\section*{Substrate pinch-off voltage of the electron gas}

I want the sheet density $n_s$ of a two-dimensional electron gas as a function of the voltage $V_{\rm sub}$ on a metal gate beneath it, and the voltage at which the gas is empty. The structure is a GaN membrane with a thin nitride barrier on its upper face, the electron gas at the interface between the two, and a metal back gate on the lower face. For a grounded channel I shall obtain
\begin{equation}
n_s(V_{\rm sub})=n_0+\frac{C_b V_{\rm sub}}{q},\qquad V_p=-\frac{q n_0}{C_b},
\end{equation}
where $n_0>0$ is the density at $V_{\rm sub}=0$, $q>0$ is the elementary charge, and $C_b$ is the capacitance per area of the insulating material between channel and back gate. I call this material the buffer.

\subsection*{Conventions and premises}

The coordinate $u$ measures depth below the channel: the channel lies at $u=0$ and the back gate at $u=t$. Fields and displacements are positive when they point downwards, from the channel to the gate. All charges are per area unless I call them densities per volume. My premises are these.

\begin{enumerate}
\item The structure is laterally uniform in the region considered, so every quantity depends on depth alone.
\item There is no electrode above the surface, and the displacement there is zero at every bias.
\item The charge on the surface and any charge trapped in the barrier are frozen: they do not depend on $V_{\rm sub}$. I write their sum as $\Sigma_f$.
\item The buffer is insulating. It has no mobile carriers, and its trapped charge density $\rho(u)$ is frozen.
\item The buffer responds linearly, with permittivity $\varepsilon(u)$. Its spontaneous and piezoelectric polarisation $P(u)$ does not depend on bias.
\item The potential just inside the buffer at the back gate is $V_{\rm sub}+w$, with a constant $w$ that contains the contact potential of the metal.
\item The electron gas is a thin sheet connected to grounded contacts, and no lateral current flows. While $n_s>0$, its electrostatic potential $\phi_{\rm ch}$ equals a constant $\phi_G$. When $n_s=0$, the potential satisfies $\phi_{\rm ch}\le\phi_G$, since a higher potential would draw electrons in from the contacts.
\end{enumerate}

Premise 7 treats the gas as an ideal conductor. I replace it further down by a condition that includes the kinetic energy of the electrons.

\subsection*{Displacement in the buffer}

I apply Gauss's law to a box whose upper face lies above the surface and whose lower face lies at depth $u$ in the buffer. With the polarisation included in the displacement $D$, the law counts the surface charge, the trapped charge and the electrons, but not the polarisation charge. The upper face contributes nothing by premise 2. Therefore
\begin{equation}
D(u)=\Sigma_f-q n_s+\int_0^u\rho(u')\,du'.
\end{equation}
The bias enters the right-hand side through $n_s$ alone, because $\Sigma_f$ and $\rho$ are frozen. The polarisation discontinuity at the interface needs no separate term here, because $D$ includes the polarisation.

By premise 5, $D=\varepsilon F+P$, where $F$ is the electric field. Hence
\begin{equation}
F(u)=\frac{1}{\varepsilon(u)}\left[\Sigma_f-q n_s+\int_0^u\rho(u')\,du'-P(u)\right].
\end{equation}

\subsection*{Potential drop across the buffer}

Since $F=-d\phi/du$, integration from the channel to the gate gives
\begin{equation}
\phi_{\rm ch}-(V_{\rm sub}+w)=\int_0^t F(u)\,du .
\end{equation}
I split the integral into a part that contains $n_s$ and a part that does not. With the definitions
\begin{equation}
\frac{1}{C_b}=\int_0^t\frac{du}{\varepsilon(u)},\qquad
A=\int_0^t\frac{1}{\varepsilon(u)}\left[\Sigma_f+\int_0^u\rho(u')\,du'-P(u)\right]du,
\end{equation}
the potential drop becomes
\begin{equation}
\phi_{\rm ch}-V_{\rm sub}-w=A-\frac{q n_s}{C_b}.
\end{equation}
The constant $A$ collects the effects of frozen charge and polarisation. It does not depend on bias.

At $V_{\rm sub}=0$ the density is $n_0>0$, so premise 7 gives $\phi_{\rm ch}=\phi_G$ and
\begin{equation}
\phi_G-w=A-\frac{q n_0}{C_b}.
\end{equation}
Subtracting this from the relation at general bias removes both $A$ and $w$:
\begin{equation}
\phi_{\rm ch}-\phi_G=V_{\rm sub}-\frac{q(n_s-n_0)}{C_b}.
\end{equation}
This is the relation I use for both the filled and the empty channel. I do not need to know the surface charge, the trap profile or the polarisation separately: once $n_0$ is given, their influence on the bias dependence has cancelled.

\subsection*{Density and pinch-off}

Suppose first that $n_s>0$. The channel is then held at $\phi_{\rm ch}=\phi_G$, the left-hand side vanishes, and
\begin{equation}
n_s=n_0+\frac{C_b V_{\rm sub}}{q}.
\end{equation}
This is consistent with $n_s>0$ precisely when $V_{\rm sub}>-q n_0/C_b$.

Suppose instead that $n_s=0$. The same relation gives
\begin{equation}
\phi_{\rm ch}-\phi_G=V_{\rm sub}+\frac{q n_0}{C_b}.
\end{equation}
The condition $\phi_{\rm ch}\le\phi_G$ for an empty channel then requires $V_{\rm sub}\le-q n_0/C_b$. The two cases cover all biases without overlap, so the density is unique at each bias and the boundary between them is
\begin{equation}
V_p=-\frac{q n_0}{C_b}.
\end{equation}

The sign can be checked from the charge on the gate. The displacement vanishes inside the metal, so the total charge at the lower face, including any frozen interface charge there, is $-D(t)$. Its change from zero bias is $q(n_s-n_0)$, which equals $C_bV_{\rm sub}$ while the channel is occupied. A negative gate voltage puts negative charge on the gate and removes the same amount of electron charge from the channel.

\subsection*{What happens to the buffer field}

Let $\Delta F(u)$ be the change of field relative to zero bias. The frozen terms cancel in the difference, which leaves
\begin{equation}
\Delta F(u)=-\frac{q(n_s-n_0)}{\varepsilon(u)}.
\end{equation}
At pinch-off this becomes
\begin{equation}
\Delta F_p(u)=\frac{q n_0}{\varepsilon(u)}.
\end{equation}
For a homogeneous membrane, $C_b=\varepsilon/t$ and
\begin{equation}
V_p=-\frac{q n_0 t}{\varepsilon},\qquad \Delta F_p=\frac{q n_0}{\varepsilon}.
\end{equation}
At fixed $n_0$ and $\varepsilon$, a thicker membrane raises the magnitude of the pinch-off voltage in proportion to $t$, but leaves the field change at pinch-off the same.

For $V_{\rm sub}<V_p$ the density stays at zero. The displacement in the buffer then no longer depends on bias, and neither does the field. The relation for the empty channel reads
\begin{equation}
\phi_{\rm ch}-\phi_G=V_{\rm sub}-V_p,
\end{equation}
so the potential of the emptied channel plane follows the back gate volt for volt. In this laterally uniform model, the additional voltage appears between the emptied plane and the grounded contacts, not across the buffer. The field near the edges of the emptied region requires a two-dimensional calculation, which premise 1 excludes.

\subsection*{Correction for the filling of the subband}

Grounding fixes the electrochemical potential of the electrons. I now use this condition in place of the fixed electrostatic potential in premise 7. I assume zero temperature and one isotropic, parabolic, spin-degenerate subband of effective mass $m^*$, whose edge keeps a constant offset from $-q\phi_{\rm ch}$.

Counting the occupied states up to the Fermi wave number $k_F$ gives
\begin{equation}
n_s=2\int_0^{k_F}\frac{2\pi k\,dk}{(2\pi)^2}=\frac{k_F^2}{2\pi}.
\end{equation}
The Fermi energy above the subband edge is therefore
\begin{equation}
\theta(n_s)=\frac{\hbar^2k_F^2}{2m^*}=\frac{\pi\hbar^2n_s}{m^*}.
\end{equation}
The electrochemical potential is $\theta(n_s)-q\phi_{\rm ch}$ plus a constant. Holding it fixed, and letting $\phi_G$ denote the channel potential at zero bias, I find
\begin{equation}
\phi_{\rm ch}-\phi_G=\frac{\theta(n_s)-\theta(n_0)}{q}.
\end{equation}
Insertion into the electrostatic relation yields
\begin{equation}
V_{\rm sub}=q(n_s-n_0)\left(\frac{1}{C_b}+\frac{1}{C_q}\right),\qquad
C_q=\frac{q^2m^*}{\pi\hbar^2}.
\end{equation}
The density remains linear in the voltage, with $C_b$ replaced by the series combination $C_bC_q/(C_b+C_q)$. Setting $n_s=0$ gives the corrected pinch-off voltage
\begin{equation}
V_p^{(\theta)}=-q n_0\left(\frac{1}{C_b}+\frac{1}{C_q}\right)
=V_p-\frac{\theta(n_0)}{q}.
\end{equation}
The correction makes the pinch-off voltage more negative. Its size relative to $V_p$ is $C_b/C_q$, and the ideal-sheet result follows in the limit $C_b/C_q\to0$.

\subsection*{Numerical illustration: a GaN membrane with a metal back gate}

I take a homogeneous membrane of thickness 1000 nm with its $c$ axis along the normal, and a density $n_0$ of 6 × 10¹² cm$^{-2}$ at zero back-gate voltage. Both numbers are set for this exercise. The static relative permittivity of GaN along $c$ is 10.4 at 300 K (compiled value, Ioffe Institute). The buffer capacitance is then
\[
C_b=\frac{\varepsilon}{t},
\]
which evaluates to 9.21 nF/cm$^2$. The ideal-sheet pinch-off voltage $V_p=-q n_0/C_b$ is −104 V.

At a back-gate voltage of −50 V the channel is still occupied, and the linear law gives a density of 3.13 × 10¹² cm$^{-2}$. On reaching pinch-off, the downward field in the buffer has changed by 0.104 V/nm from its value at zero bias.

The back-gate voltage $V_{\rm sub}$ is varied in the figure, which shows the ideal-sheet density $n_s$ for membranes of thickness 500, 1000 and 2000 nm, with $n_0$ held at 6 × 10¹² cm$^{-2}$ and the relative permittivity at 10.4. Each density falls linearly from $n_0$ to zero and stays there at more negative voltages. Doubling the thickness halves the slope and doubles the magnitude of the pinch-off voltage.

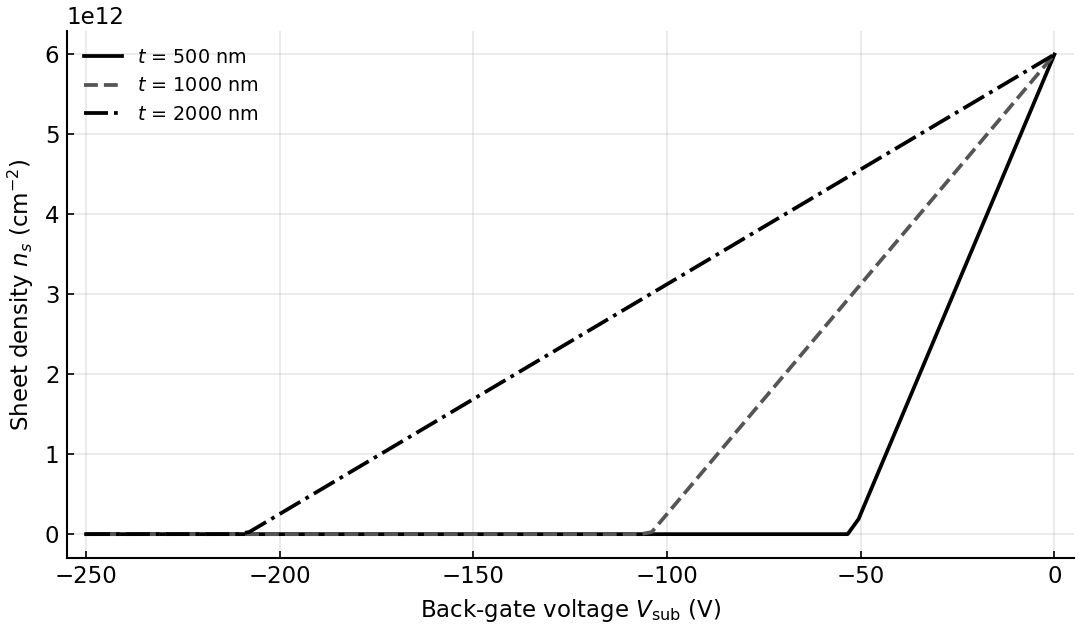

For the filling correction I use an assumed effective mass of 0.2 electron masses and the zero-temperature distribution derived above, while keeping the same permittivity. The correction $V_p^{(\theta)}-V_p$ is −0.0718 V. The ratio $C_b/C_q$ is 6.88 × 10⁻⁴, so in this model subband filling shifts the pinch-off voltage by less than one part in a thousand.